# Appendix A. Electron temperature and collisional energy loss inferred from the frequency-squared density law

## A.1 Model and conventions

A symmetric capacitive discharge between plane electrodes is fed with argon at 3 mTorr and driven at a single angular frequency $\omega=2\pi f$. Its two unknown parameters are the electron temperature $T_e$ and the collisional energy $\mathcal E_c$ that the electrons lose per electron–ion pair created. Both are expressed in volts, so the energies are $eT_e$ and $e\mathcal E_c$, with $e$ the elementary charge. The electron mass is $m$, and the ions are singly charged with mass $M$ = 39.95 amu. The thermal speed is $v_t=(eT_e/m)^{1/2}$ and the Bohm speed is $u_B=(eT_e/M)^{1/2}$. The voltage $V_1$ is the amplitude of the fundamental across a single sheath. Units are SI.

The model has five premises.

1. Ions enter each sheath with density $n_s$ and speed $u_B$, cross it without collisions, and respond to the time-averaged field.
2. The rf current is sinusoidal. The electrons form a sharp front, with neutral, field-free plasma behind it and no electrons ahead of it. The front oscillates between the ion sheath edge and the electrode.
3. Electrons arriving at the front are Maxwellian, with the local ion density and with the drift velocity of the electrons at the sheath edge. They reflect elastically, and this stochastic heating is their sole power input.
4. Charged particles are lost at the electrodes. Electrons leave when the sheath has collapsed, each carrying the mean energy $2eT_e$ of a Maxwellian flux.
5. At the fixed pressure and electrode gap, $T_e$ and $\mathcal E_c$ have the same values in all runs.

## A.2 The forward law

**Sheath structure.** Let $x$ run from the sheath edge toward the electrode, with the front at $x=0$ when $t=0$. Each point is labelled by the phase $\phi$, between $0$ and $\pi$, at which the front passes it. Write the rf current density amplitude as $en_su_0$ and the ion speed as $u_Bw(\phi)$. Conservation of ion flux makes the ion density $n_s/w$. Current continuity then gives the front velocity $u_f=u_0w\sin\omega t$, so that $dx/d\phi=(u_0/\omega)\,w\sin\phi$.

The point $\phi$ is free of electrons while $|\omega t|<\phi$. During that interval Gauss's law gives the field $(en_su_0/\epsilon_0\omega)(\cos\omega t-\cos\phi)$, and for the rest of the period the field vanishes. Its mean and its fundamental amplitude are

$$
\bar E=E_0(\sin\phi-\phi\cos\phi),\qquad E_1=E_0(\phi-\sin\phi\cos\phi),\qquad E_0=\frac{en_su_0}{\pi\epsilon_0\omega}. \tag{A1}
$$

The ion equation of motion, $T_e\,w\,dw/dx=\bar E$, becomes $dw/d\phi=H\sin\phi\,(\sin\phi-\phi\cos\phi)$. With $w(0)=1$ its solution is $w=1+Hg(\phi)$, where

$$
H=\frac{en_su_0^2}{\pi\epsilon_0\omega^2T_e},\qquad g(\phi)=\frac{\phi}{2}+\frac{\phi}{4}\cos2\phi-\frac38\sin2\phi . \tag{A2}
$$

Integrating $E_1$ over $x$ gives the sheath voltage,

$$
V_1=T_e\,(\pi H+bH^2),\qquad b=\int_0^\pi(\phi-\sin\phi\cos\phi)\,g\sin\phi\,d\phi=\frac{5\pi^2}{12}-\frac{512}{675}. \tag{A3}
$$

**Heating.** An electron of velocity $v>u_f$ rebounds with velocity $2u_f-v$ and gains the energy $-2mu_f(v-u_f)$. The rate of encounters is proportional to $v-u_f$, and the incident drift is $u_0\sin\omega t$. Since $(n_s/w)u_f=n_su_0\sin\omega t$, the instantaneous power per unit area is

$$
P=-2mv_t^2\,n_su_0\,I(z)\sin\omega t,\qquad I(z)=\frac{1}{\sqrt{2\pi}}\int_z^\infty(y-z)^2\exp(-y^2/2)\,dy ,
$$

with $z=(u_f-u_0\sin\omega t)/v_t$. At the phases $\omega t=\pm\phi$ one has $z=\pm\beta g\sin\phi$, where $\beta=u_0H/v_t$. Pairing these phases in the period average selects the combination

$$
\Psi(z)=\frac{I(-z)-I(z)}{2}=\frac{1+z^2}{2}\,\mathrm{erf}\frac{z}{\sqrt2}+\frac{z\exp(-z^2/2)}{\sqrt{2\pi}}=\sqrt{\frac2\pi}\,z\left(1+\frac{z^2}{6}+\dots\right).
$$

The mean power per unit area of one sheath is therefore

$$
S=\frac2\pi\,en_su_0T_e\,Q(\beta),\qquad Q(\beta)=\int_0^\pi\Psi(\beta g\sin\phi)\sin\phi\,d\phi . \tag{A4}
$$

Two truncations define the high-voltage law. The first keeps the linear term of $\Psi$, on the premise $z^2/6\ll1$. With $\int_0^\pi g\sin^2\phi\,d\phi=3\pi^2/32$ it replaces $Q$ by $Q_0=(3\pi^2/32)(2/\pi)^{1/2}\beta$. The second sets $V_1=bH^2T_e$, on the premise $bH\gg\pi$. Eliminating $n_su_0^2$ with (A2) then gives

$$
S_0=K\left(\frac me\right)^{1/2}\epsilon_0\,\omega^2\,T_e^{1/2}\,V_1,\qquad K=\frac{3\sqrt2\,\pi^{3/2}}{16\,b}, \tag{A5}
$$

with $b$ = 3.354 and $K$ = 0.440.

**Power balance.** Two sheaths heat the electrons and two electrodes collect them, so the balance per sheath is

$$
S=en_su_B\,\mathcal E_T,\qquad \mathcal E_T=\mathcal E_c+2T_e . \tag{A6}
$$

With $S=S_0$, the factor $T_e^{1/2}$ cancels against the one in $u_B$. The edge density and the ion current density $j$ at an electrode become

$$
n_s=\frac{K\epsilon_0\sqrt{mM}}{e^2}\,\frac{\omega^2V_1}{\mathcal E_T},\qquad j=en_s\left(\frac{eT_e}{M}\right)^{1/2}. \tag{A7}
$$

By premise 5 both scale as $\omega^2V_1$. Within the high-voltage law (A7), density readings determine only the sum $\mathcal E_T$. The ratio $j/n_s$ supplies $T_e$ and completes the inversion.

## A.3 Data

The following readings are made for the exercise and rounded to three figures. The two frequencies differ by a factor 2, as do the two voltages.

| Run $k$ | $f$ (MHz) | $V_1$ (V) | Edge density $n_k$ (m⁻³) | Ion current density $j_k$ (A/m²) |
|---|---|---|---|---|
| 1 | 13.56 | 400 | 1.95 × 10¹⁵ | 0.872 |
| 2 | 13.56 | 800 | 3.80 × 10¹⁵ | 1.88 |
| 3 | 27.12 | 400 | 7.45 × 10¹⁵ | 3.58 |
| 4 | 27.12 | 800 | 1.63 × 10¹⁶ | 7.22 |

Errors are taken as independent Gaussian variables added to the logarithms of the readings, and every quoted uncertainty is one standard deviation. The scatter from run to run is $\sigma_n$ = 4% for the density and $\sigma_j$ = 3% for the current. Each instrument also has a calibration error common to all four runs: $\kappa_n$ = 5% for the density, $\kappa_j$ = 2% for the current and $\kappa_V$ = 3% for the voltage. The frequencies and the ratio of the two voltages carry no error.

## A.4 Inversion

**Test of the exponents.** Let the density follow $n_s\propto\omega^pV_1^q$ with free exponents. For this arrangement of runs, least squares on the logarithms gives

$$
p=\frac{1}{2\ln2}\ln\frac{n_3n_4}{n_1n_2},\qquad q=\frac{1}{2\ln2}\ln\frac{n_2n_4}{n_1n_3}. \tag{A8}
$$

Calibration factors cancel in these ratios. Each logarithm contains four independent errors and has standard deviation $2\sigma_n$, so each exponent has standard deviation $\sigma_n/\ln2$. The same formulas hold for the currents, with $\sigma_j$.

The densities give $p$ = 2.02 and $q$ = 1.05, each uncertain by 0.06. The currents give $p$ = 1.99 and $q$ = 1.06, each uncertain by 0.04. All four values lie within two standard deviations of the predictions $p=2$ and $q=1$, which are imposed from here on.

**Amplitudes.** Take run 1 as the reference, with settings $\omega_r$ and $V_r$. The values of $\omega^2V_1$ relative to that run are $\lambda_k=1,2,4,8$. By (A7), the reduced readings $n_k/\lambda_k$ all estimate one number, and so do the $j_k/\lambda_k$. Minimising

$$
\chi^2=\sum_{k=1}^4\left[\frac{1}{\sigma_n^2}\ln^2\frac{n_k}{\lambda_k\hat n}+\frac{1}{\sigma_j^2}\ln^2\frac{j_k}{\lambda_k\hat\jmath}\right]
$$

yields the geometric means

$$
\hat n=\prod_{k=1}^4\left(\frac{n_k}{\lambda_k}\right)^{1/4},\qquad \hat\jmath=\prod_{k=1}^4\left(\frac{j_k}{\lambda_k}\right)^{1/4}. \tag{A9}
$$

Their values are $\hat n$ = 1.94 × 10¹⁵ m⁻³ and $\hat\jmath$ = 0.902 A/m². Eight readings and two fitted amplitudes leave six degrees of freedom, for which $\chi^2$ has mean 6 and standard deviation $\sqrt{12}$. The minimum found, 6.1, lies within one standard deviation of that mean. A calibration error rescales an amplitude without changing the residuals, so this test gives no information on calibration.

**Parameters.** Solving (A7) at the reference settings gives

$$
\hat{\mathcal E}_T=\frac{K\epsilon_0\sqrt{mM}}{e^2}\,\frac{\omega_r^2V_r}{\hat n},\qquad \hat T_e=\frac{M\hat\jmath^{\,2}}{e^3\hat n^2},\qquad \hat{\mathcal E}_c=\hat{\mathcal E}_T-2\hat T_e . \tag{A10}
$$

The estimates are $\hat{\mathcal E}_T$ = 56.0 V, $\hat T_e$ = 3.50 V and $\hat{\mathcal E}_c$ = 49.0 V. They are parameters of the model discharge that the made-up readings describe. By (A5) they correspond to a heating power of 50.5 W/m² per sheath in run 1.

## A.5 Propagation of the errors

Let $\xi_n$, $\xi_j$ and $\xi_V$ be the errors in the logarithms of $\hat n$, $\hat\jmath$ and $V_r$. The mean in (A9) divides the variance of the scatter by four and passes a common calibration error unchanged. The three errors are thus independent, with variances

$$
\tau_n^2=\frac{\sigma_n^2}{4}+\kappa_n^2,\qquad \tau_j^2=\frac{\sigma_j^2}{4}+\kappa_j^2,\qquad \tau_V^2=\kappa_V^2 . \tag{A11}
$$

This gives $\tau_n$ = 5.4% and $\tau_j$ = 2.5%. Taking logarithms in (A10) yields

$$
\delta\ln\hat{\mathcal E}_T=\xi_V-\xi_n,\qquad \delta\ln\hat T_e=2(\xi_j-\xi_n). \tag{A12}
$$

To first order, the relative uncertainties are $(\tau_n^2+\tau_V^2)^{1/2}$ = 6.2% for $\hat{\mathcal E}_T$ and $2(\tau_n^2+\tau_j^2)^{1/2}$ = 12% for $\hat T_e$. A density reading that is too high lowers both estimates. Their logarithms have covariance $2\tau_n^2$, and hence the correlation coefficient

$$
\rho=\frac{\tau_n^2}{\sqrt{(\tau_n^2+\tau_V^2)(\tau_n^2+\tau_j^2)}} ,
$$

which equals 0.79.

Inserting (A12) in $\delta\hat{\mathcal E}_c=\delta\hat{\mathcal E}_T-2\,\delta\hat T_e$ gives, to first order,

$$
\delta\hat{\mathcal E}_c=\hat{\mathcal E}_T\,\xi_V-(\hat{\mathcal E}_T-4\hat T_e)\,\xi_n-4\hat T_e\,\xi_j ,
$$

and therefore

$$
\operatorname{var}\hat{\mathcal E}_c=\hat{\mathcal E}_T^2\,\tau_V^2+(\hat{\mathcal E}_T-4\hat T_e)^2\,\tau_n^2+16\,\hat T_e^2\,\tau_j^2 . \tag{A13}
$$

The results of the high-voltage inversion are then:

- $T_e$ = (3.5 ± 0.4) V,
- $\mathcal E_T$ = (56.0 ± 3.5) V,
- $\mathcal E_c$ = (49.0 ± 2.8) V.

The density contributes 63% of the variance (A13), the voltage 35% and the current 1.5%. The density error partly cancels in the difference $\hat{\mathcal E}_T-2\hat T_e$, and omitting the correlation would raise the uncertainty of $\hat{\mathcal E}_c$ to 3.5 V. Repeating the four runs indefinitely removes the scatter terms from (A11) and leaves a calibration floor of 2.7 V.

Two changes of the model leave $\chi^2$ and the exponents (A8) unaltered. First, (A7) contains $K$ and $\mathcal E_T$ as a ratio, so multiplying the heating by a constant multiplies $\hat{\mathcal E}_T$ by the same constant. Second, if escaping electrons had to climb a fixed barrier $\Phi$, contrary to premise 4, the balance would contain $\mathcal E_c+\Phi+2T_e$, and $\hat{\mathcal E}_c$ would estimate $\mathcal E_c+\Phi$. Neither change affects $\hat T_e$, which follows from the Bohm flux without use of the power balance.

## A.6 Effect of the two truncations

The frequency exponent is independent of both truncations. Inserting the unexpanded heating (A4) in (A6) cancels $n_s$ and leaves

$$
u_0\,Q\!\left(\frac{u_0H}{v_t}\right)=\frac{\pi u_B\mathcal E_T}{2T_e}. \tag{A14}
$$

By (A3), $H$ is fixed by $V_1/T_e$. Because $I$ decreases with $z$, the function $\Psi$ increases, and with $g\ge0$ the left side of (A14) increases with $u_0$. The equation therefore has a single root, which does not depend on $\omega$. At fixed $V_1$, $T_e$ and $\mathcal E_c$, the definition (A2) then requires $n_s\propto\omega^2$.

The truncations do change the inferred energy loss. The ratio of (A4) to (A5) is

$$
R=\frac{S}{S_0}=FG,\qquad F=\frac{bH}{bH+\pi},\qquad G=\frac{Q(\beta)}{Q_0(\beta)},\qquad \beta^2=\frac{\pi H^3\epsilon_0m\,\omega^2}{e^2n_s}. \tag{A15}
$$

Here $H$ is the positive root of (A3) at $T_e=\hat T_e$, and $n_s$ is the fitted density $\lambda_k\hat n$. Since $\omega^2/n_s$ is then the same at both frequencies, $R$ takes one value for each voltage. With these densities and this temperature held fixed, (A6) requires $\mathcal E_T=R\,\hat{\mathcal E}_T$.

The heating ratio $R$ and its factors $F$ and $G$ are plotted against $V_1$ for $T_e$ = 3.50 V and the fitted density $n_s\propto\omega^2V_1$, with $G$ approximated by the quadratic in $\beta^2$ that is exact at $\beta=0$ and at the two voltages of the runs. As the voltage rises, $F$ approaches 1 from below while $G$ grows away from 1. The two corrections therefore cancel at a single voltage, somewhat above 800 V, beyond which the high-voltage law underestimates the heating.

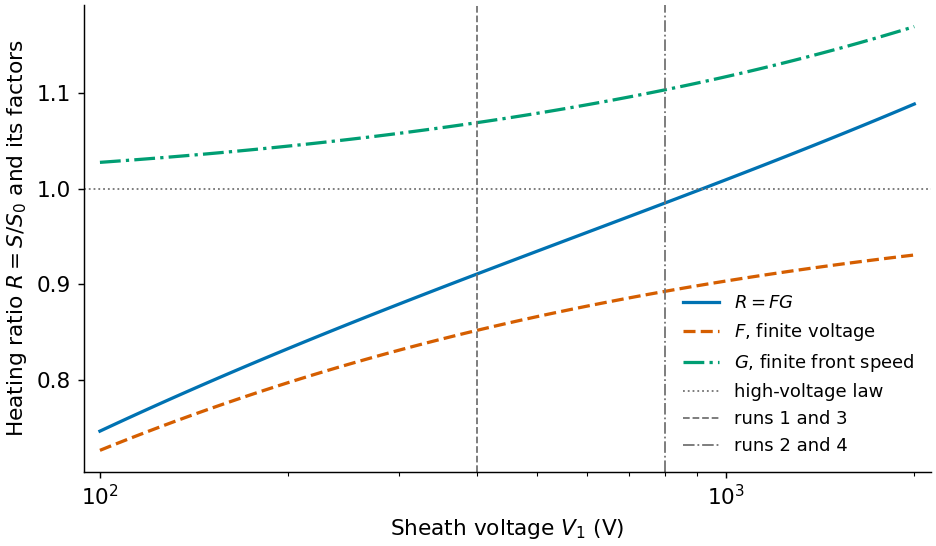

| $V_1$ (V) | $H$ | $\beta$ | $F$ | $G$ | $R$ | $R\,\hat{\mathcal E}_T$ (V) |
|---|---|---|---|---|---|---|
| 400 | 5.39 | 0.761 | 0.852 | 1.07 | 0.911 | 51.0 |
| 800 | 7.80 | 0.937 | 0.893 | 1.10 | 0.985 | 55.1 |

The finite voltage lowers the heating and the finite front speed raises it, with a net reduction at both voltages. The fit (A9) weights the two voltages equally in the logarithm, so the corresponding correction to $\hat{\mathcal E}_T$ is the geometric mean of the two ratios, $\bar R$ = 0.947. The corrected collisional loss is $\bar R\,\hat{\mathcal E}_T-2\hat T_e$ = 46.0 V. It lies 3.0 V below the high-voltage estimate, a systematic shift of 1.0 times the standard deviation from (A13), while the inferred temperature remains 3.5 V.